Inferring gap and velocity from a tunnelling conductance

A two-band model channel forms a junction with a uniform field of magnitude F. These readings of the zero-temperature, low-bias conductance per width, G/W, were made for the exercise and rounded:

F = 0.1 V/nm: G/W = 34.9 S/m
F = 0.15 V/nm: G/W = 312 S/m
F = 0.2 V/nm: G/W = 974 S/m

Each reading has an independent relative standard error of 2%; the fields are taken as exact. The spin and valley degeneracies are assumed to be gs = 2 and gv = 2. Find the velocity v and the gap Eg. Here q > 0 is the elementary charge and h = 2πħ.

Step 1. One mode
The transverse wavenumber k is conserved. With x = 0 where the electron's energy lies at midgap,

(qFx)² = M² + (ħv kx)², M² = (Eg/2)² + (ħvk)².

Pause: where is kx imaginary?

For |x| < M/(qF). There kx = iκ, with κ = √(M² − (qFx)²)/(ħv). The WKB transmission with unit prefactor is

T(k) = exp(−2∫κ dx) = exp[−πM²/(ħvqF)].

Step 2. All modes
Pause: what function of k must be summed?

A Gaussian, exp(−πħvk²/(qF)), times a constant. Assume that both sides supply propagating modes across this Gaussian, so that the limits may be taken as ±∞, and that the field is uniform across each mode's barrier. The Landauer formula then gives

G/W = (gs gv q²/h) ∫ T(k) dk/(2π)
= G₀ √(qF/(ħv)) exp[−πEg²/(4ħvqF)],

where G₀ = gs gv q²/(2πh).

Step 3. Invert
Label the lowest field 1 and the highest 2, so F₁ = F₂/2. Define y = G/(W G₀), K = √(qF₁/(ħv)) and S = πEg²/(4ħvqF₁). Then

y₁ = K exp(−S), y₂ = K√2 exp(−S/2).

Pause: which combination removes S?

y₂²/(2y₁), which equals K. The ratio y₂/y₁ = √2 exp(S/2) then gives S. Hence

K = y₂²/(2y₁), S = 2 ln[y₂/(√2 y₁)],
v = qF₁/(ħK²), Eg = (2qF₁/K) √(S/π).

The data give K = 0.551 nm⁻¹ and S = 5.96, so

v = 5.00 × 10⁵ m/s and Eg = 0.500 eV.

Step 4. Carry the errors
Let δ₁ and δ₂ be small relative errors in the two conductances. Pause: will a shared calibration error cancel?

Since v ∝ y₁²/y₂⁴, to first order

δv/v = 2δ₁ − 4δ₂.

Also δS = 2(δ₂ − δ₁), so

δEg/Eg = (1 − 1/S)δ₁ − (2 − 1/S)δ₂.

A shared error δ does not cancel: it changes v by −2δ and Eg by −δ, in relative terms. For independent errors of equal standard size s,

σ(v)/v = s√20 = 8.9%,
σ(Eg)/Eg = s√[(1 − 1/S)² + (2 − 1/S)²] = 4.0%.

Thus σ(v) = 4.5 × 10⁴ m/s and σ(Eg) = 0.020 eV.

Step 5. Test the unused reading
Pause: what should the middle field give?

Inserting the inferred v and Eg into the conductance formula predicts 312 S/m. This differs from the middle reading by less than that reading's standard error, so the three readings are consistent with one pair (v, Eg).

Conductance per width, G/W, is plotted on a logarithmic scale against the field F, with v = 5.00 × 10⁵ m/s, Eg = 0.500 eV and gs = gv = 2 held fixed. The curve passes through the lowest and highest readings by construction, and the unused middle reading falls on it as well.

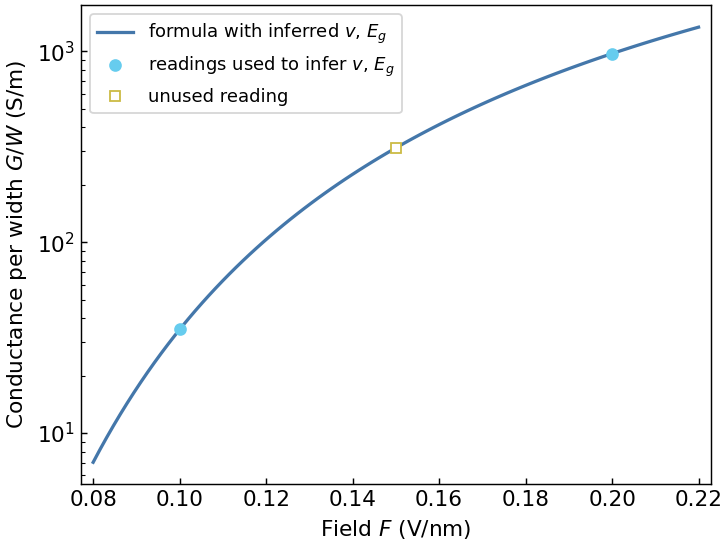

